# The volume scale of the isobaric ensemble for a small ideal gas

## Problem, conventions and result

The isobaric partition function of $N$ molecules at temperature $T$ and external pressure $P>0$ adds up the canonical partition function $Q(N,V)$ over volumes with the weight $e^{-\beta PV}$. Here $\beta=1/kT$ and $k$ is Boltzmann's constant. Because $Q$ is a pure number and $dV$ is not, the integral needs a volume scale $V_0$:

$$\Delta=\int_0^\infty \frac{dV}{V_0}\,Q(N,V)\,e^{-\beta PV}. \tag{1}$$

The Gibbs energy is $G=-kT\ln\Delta$. Equation (1) leaves $V_0$ open, and we fix it with a rule that assigns one volume to each microstate.

**The gas.** We take $N\ge1$ identical, non-interacting molecules of mass $m$, with classical translation and Maxwell–Boltzmann counting. A sum over microstates means an integral over positions and momenta, divided by $h^{3N}N!$, together with a sum over internal states. The momenta of one molecule give $1/\Lambda^3$, with $\Lambda=h/\sqrt{2\pi mkT}$, and its internal states give a factor $q(T)$. Hence

$$Q(N,V)=\frac{(aV)^N}{N!},\qquad a=\frac{q}{\Lambda^3}. \tag{2}$$

**The cell.** The cell is a sphere about a fixed origin. A molecule whose centre of mass lies at distance $r_i$ has the volume coordinate $v_i=4\pi r_i^3/3$. The volume of a microstate is that of the smallest such sphere containing all $N$ centres, $V_N=\max_i v_i$, so one molecule sits on the boundary. With $E$ the energy of the microstate, we define

$$\Delta=\sum_{\text{microstates}}e^{-\beta(E+PV_N)}. \tag{3}$$

**The result.** Both routes below show that (1) equals (3) when $V_0=kT/P$, and that for every $N\ge1$

$$\Delta=\left(\frac{q\,kT}{P\Lambda^3}\right)^N,\qquad \langle V_N\rangle=\frac{NkT}{P}. \tag{4}$$

For structureless particles $q=1$ and $\Delta=(kT/P\Lambda^3)^N$.

## Route 1: counting configurations by their boundary molecule

This route evaluates (3) directly for a closed set of $N$ molecules.

### Reduce the sum to one integral

After integration over angles, the position element $4\pi r_i^2\,dr_i$ is $dv_i$. Momenta and internal states give a factor $a$ per molecule, so

$$\Delta=\frac{a^N}{N!}\int_0^\infty dv_1\cdots\int_0^\infty dv_N\;e^{-\beta P\max_i v_i}.$$

Split the domain according to which molecule is outermost. Ties have zero measure, and the $N$ choices contribute equally. If the outermost molecule lies between $V$ and $V+dV$, each of the other $N-1$ coordinates runs from $0$ to $V$. The statistical weight of these configurations, before the pressure factor is applied, is

$$\frac{a^N}{N!}\,N\,V^{N-1}\,dV=\frac{\partial Q}{\partial V}\,dV. \tag{5}$$

The right side is $Q(N,V+dV)-Q(N,V)$, the weight of the configurations that fit into the larger sphere but not into the smaller. Counting by the boundary molecule therefore replaces $Q\,dV/V_0$ by $(\partial Q/\partial V)\,dV$, which is already a pure number:

$$\Delta=\int_0^\infty\frac{\partial Q}{\partial V}\,e^{-\beta PV}\,dV. \tag{6}$$

### Integrate by parts

Equation (6) becomes

$$\Delta=\Big[Q\,e^{-\beta PV}\Big]_0^\infty+\beta P\int_0^\infty Q\,e^{-\beta PV}\,dV.$$

The bracket vanishes at $V=0$ because $N\ge1$, and at infinity because the exponential falls faster than $V^N$ grows. What remains is (1) with

$$V_0=\frac{kT}{P}.$$

The same scale appears for each configuration separately. A configuration with volume $V_N$ fits into every sphere with $V\ge V_N$, so (1) counts it with the total weight

$$\int_{V_N}^\infty\frac{dV}{V_0}\,e^{-\beta PV}=\frac{kT}{PV_0}\,e^{-\beta PV_N}. \tag{7}$$

The repeated counting multiplies every configuration by the same factor $kT/PV_0$, and the choice $V_0=kT/P$ makes that factor one.

### Evaluate the partition function and the moments

For integer $n\ge0$ we have

$$\int_0^\infty V^n e^{-\beta PV}\,dV=\frac{n!}{(\beta P)^{n+1}}. \tag{8}$$

Inserting (5) into (6) and using $n=N-1$ gives

$$\Delta=\frac{a^N}{(N-1)!}\,\frac{(N-1)!}{(\beta P)^N}=\left(\frac{a\,kT}{P}\right)^N.$$

The integrand of (6), divided by $\Delta$, is the probability density of the cell volume:

$$p_N(V)=\frac{(\beta P)^N\,V^{N-1}}{(N-1)!}\,e^{-\beta PV}. \tag{9}$$

Equation (8) with $n=N$ and $n=N+1$ then gives

$$\langle V_N\rangle=\frac{NkT}{P},\qquad \langle V_N^2\rangle=N(N+1)\left(\frac{kT}{P}\right)^2.$$

This completes (4). The standard deviation of the volume is $\sqrt N\,kT/P$, a fraction $1/\sqrt N$ of the mean.

## Route 2: the nearest molecules of an open gas

This route starts from the grand canonical ensemble and obtains $\Delta$ from the normalisation of a probability. It uses the definitions (1) to (3) and no step of Route 1.

### Set up the open gas

Fill a large sphere of volume $W$, centred on the origin, with the same gas at chemical potential $\mu$ and activity $z=e^{\beta\mu}$. Its grand partition function is

$$\Xi(W)=\sum_{n=0}^\infty z^n\,\frac{(aW)^n}{n!}=e^{zaW}.$$

The grand canonical relation $\beta PW=\ln\Xi$ gives the pressure. We choose $\mu$ so that this pressure is the prescribed $P$:

$$za=\beta P,\qquad \Xi(W)=e^{\beta PW}. \tag{10}$$

The small system now consists of the $N$ molecules nearest to the origin. All other molecules form its bath.

### Read off the partition function

Specify a microstate of these $N$ molecules, with energy $E$ and volume $V_N<W$. Any number $j$ of further molecules may be present, provided that they lie in the outer shell of volume $W-V_N$.

There are $(N+j)!/(N!\,j!)$ ways to choose which labels belong to the inner molecules. This turns the factor $1/(N+j)!$ of the whole gas into $1/N!$ for the inner molecules and $1/j!$ for the outer ones. The factor $1/N!$ belongs to the microstate count of the small system. Since the energies add, the sum over $j$ and over the outer states gives $\Xi(W-V_N)$. The probability of the inner microstate is thus

$$z^Ne^{-\beta E}\,\frac{\Xi(W-V_N)}{\Xi(W)}=z^N\,e^{-\beta(E+PV_N)}. \tag{11}$$

The pressure factor in (3) has emerged from the sum over the bath.

Summed over all inner microstates, (11) gives the probability that the large sphere holds at least $N$ molecules. By (10) that probability is

$$1-e^{-\beta PW}\sum_{n=0}^{N-1}\frac{(\beta PW)^n}{n!},$$

which tends to one as $W\to\infty$ at fixed $N$, $T$ and $P$. In this limit the sum of the right side of (11) is $z^N\Delta$, by definition (3). Therefore $z^N\Delta=1$, and

$$\Delta=z^{-N}=\left(\frac{a\,kT}{P}\right)^N,\qquad G=N\mu. \tag{12}$$

The Gibbs energy is proportional to $N$ down to a single molecule.

### Find the volume from number statistics

Draw a sphere of fixed volume $V$ about the origin and put $x=\beta PV$. The same separation into inner and outer molecules gives the probability that it holds $n$ molecules:

$$w_n=z^n\,Q(n,V)\,e^{-\beta PV}=\frac{x^n e^{-x}}{n!}. \tag{13}$$

This Poisson distribution obeys

$$\frac{dw_n}{dx}=w_{n-1}-w_n,\qquad w_{-1}=0. \tag{14}$$

For $n\ge1$, $w_n$ vanishes at $x=0$ and at infinity. Integrating (14) over $x$ then shows that $w_n$ and $w_{n-1}$ have equal integrals. As $w_0=e^{-x}$ integrates to one,

$$\int_0^\infty w_n\,dV=\frac{kT}{P}\qquad\text{for every }n\ge0. \tag{15}$$

The statement that the $N$th molecule lies beyond $V$ is the same as the statement that the sphere holds fewer than $N$ molecules. Its probability is

$$S(V)=\sum_{n=0}^{N-1}w_n.$$

The density of $V_N$ is $-dS/dV$. By (14) the sum telescopes to $\beta P\,w_{N-1}$, which agrees with (9). The mean of a non-negative variable is the integral of the probability that it exceeds $V$, so (15) gives

$$\langle V_N\rangle=\int_0^\infty S\,dV=\frac{NkT}{P}.$$

### Identify the scale

Set $n=N$ in (13), integrate with (15), and use $z^{-N}=\Delta$:

$$\int_0^\infty Q(N,V)\,e^{-\beta PV}\,dV=\frac{kT}{P}\,\Delta.$$

Comparison with (1) again gives $V_0=kT/P$.

A sphere holds $N$ molecules when $V_N\le V<V_{N+1}$, where $V_{N+1}$ is the volume coordinate of the next molecule outward. The integral of $w_N$ over $V$ is therefore $\langle V_{N+1}-V_N\rangle$. The scale $V_0$ is the mean volume of the gap between the boundary molecule and the nearest bath molecule beyond it.

## Comparing measures

Equations (1) and (6) have the same value when $V_0=kT/P$, but their integrands define different distributions. For any $V_0$ independent of $V$, the normalised integrand of (1) is $\beta P\,w_N=p_{N+1}(V)$. It describes $V_{N+1}$ and has the mean $(N+1)kT/P$.

With $V_0=kT/P$, the scale itself depends on pressure and contributes a term $-kT/P$ to the derivative of $G$:

$$\frac{\partial G}{\partial P}=\frac{(N+1)kT}{P}-\frac{kT}{P}=\frac{NkT}{P}.$$

The derivative thus returns the mean of (9), and averages over the cell volume must be taken with (9).

For the logarithmic measure $dV/V$, equation (2) gives $Q/V=(1/N)\,\partial Q/\partial V$. This measure reproduces the distribution (9), with a partition function smaller by the factor $N$.

The table collects these cases and adds an assumed constant scale $V_{\mathrm f}$, independent of $N$, $V$ and $P$. Each weight is multiplied by $e^{-\beta PV}$ and integrated with (8), giving a partition function $\Delta'$ and a Gibbs energy $G'=-kT\ln\Delta'$.

| Weight | $\Delta'/\Delta$ | Mean of $V$ | $(G'-G)/N$ |
|---|---|---|---|
| $(\partial Q/\partial V)\,dV$ | $1$ | $NkT/P$ | $0$ |
| $\beta P\,Q\,dV$ | $1$ | $(N+1)kT/P$ | $0$ |
| $Q\,dV/V$ | $1/N$ | $NkT/P$ | $(kT/N)\ln N$ |
| $Q\,dV/V_{\mathrm f}$ | $kT/PV_{\mathrm f}$ | $(N+1)kT/P$ | $(kT/N)\ln(PV_{\mathrm f}/kT)$ |

The measures $dV/V_{\mathrm f}$ and $dV/V$ differ by $kT/P$ in mean volume at every $N$. In Gibbs energy per molecule, the logarithmic measure exceeds the constant one by

$$\frac{kT}{N}\ln\frac{NkT}{PV_{\mathrm f}}.$$

At fixed $T$, $P$ and $V_{\mathrm f}$, this difference is of order $kT(\ln N)/N$ for large $N$. The constant scale departs from the boundary count at order $kT/N$.

## Example: ten nitrogen molecules in a spherical cell

Take 10 N₂ molecules, modelled as an ideal gas with molecular mass 28.0 amu, at 300 K and 1 bar (100000 Pa). We set $q=1$ to obtain the translational part of $G$. Internal states add $-kT\ln q$ per molecule for every measure and leave the volumes unchanged.

The thermal wavelength is 0.0190 nm and the volume scale $kT/P$ is 41.4 nm³. Their ratio $kT/P\Lambda^3$ is 5.99 × 10⁶, so the translational $\ln\Delta$ is 156.1.

The mean cell volume is 414 nm³, that of a sphere of radius 4.62 nm. Its standard deviation is 131 nm³, a fraction 0.316 of the mean. For the constant scale we assume a value $V_{\mathrm f}$ of 1 nm³.

| Weight | Mean of $V$ (nm³) | Translational $G'/N$ (meV) | $(G'-G)/N$ (meV) |
|---|---|---|---|
| $(\partial Q/\partial V)\,dV$ | 414 | -403.4 | 0 |
| $\beta P\,Q\,dV$ | 456 | -403.4 | 0 |
| $Q\,dV/V$ | 414 | -397.5 | 6.0 |
| $Q\,dV/V_{\mathrm f}$ | 456 | -413.1 | -9.6 |

In this model the constant scale shifts $G/N$ by more, in magnitude, than the logarithmic measure does, because $kT/PV_{\mathrm f}$ exceeds $N$. The ordering of $1/N$ and $(\ln N)/N$ at large $N$ therefore does not settle which shift is larger for ten molecules.

The constant scale gives the larger shift in magnitude below $N=kT/PV_{\mathrm f}$, here 41.4, and the logarithmic measure gives the larger one above it. The plot shows $|G'-G|/N$ against $N$ for both, at 300 K and 100000 Pa with a $V_{\mathrm f}$ of 1 nm³. The shifts have opposite signs, negative for the constant scale, and both tend to zero at large $N$.

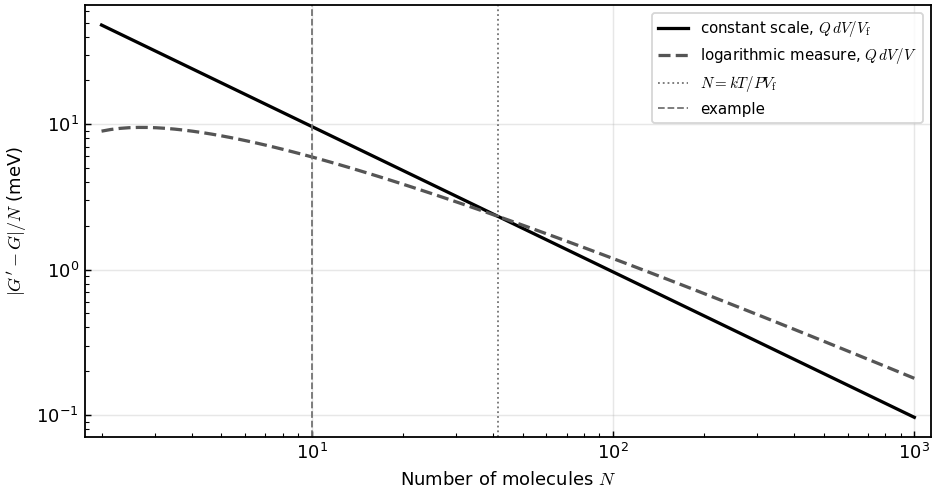

## What each route assumes

**Both routes** assume classical translation, Maxwell–Boltzmann counting and $N\ge1$. Both take a sphere about a fixed origin and define its volume by the centre of the outermost molecule of the system. The closed forms (4) and (9) also rest on the absence of interactions, through (2).

**Route 1** assumes a closed set of $N$ molecules and takes the weight $e^{-\beta PV_N}$ as a premise. The surroundings enter through $T$ and the work $PV_N$, with no surface term, and their composition is left unspecified. Because (7) holds configuration by configuration, the scale $V_0=kT/P$ carries over to interacting molecules under the same premise. Their potential energy must be independent of the wall position, and a lower bound on it ensures that the integrals converge.

**Route 2** assumes a grand canonical gas of the same species, the relation $\beta PW=\ln\Xi$, and the limit $W\to\infty$. The cell has no physical wall, and its members are whichever $N$ molecules lie nearest to the origin. Inner and outer molecules must not interact, so that the sum over the bath factorises in (11). The logarithm of the bath's grand partition function must be proportional to its volume, as in (10). From these premises the route derives both the weight $e^{-\beta PV_N}$ and the relation $G=N\mu$.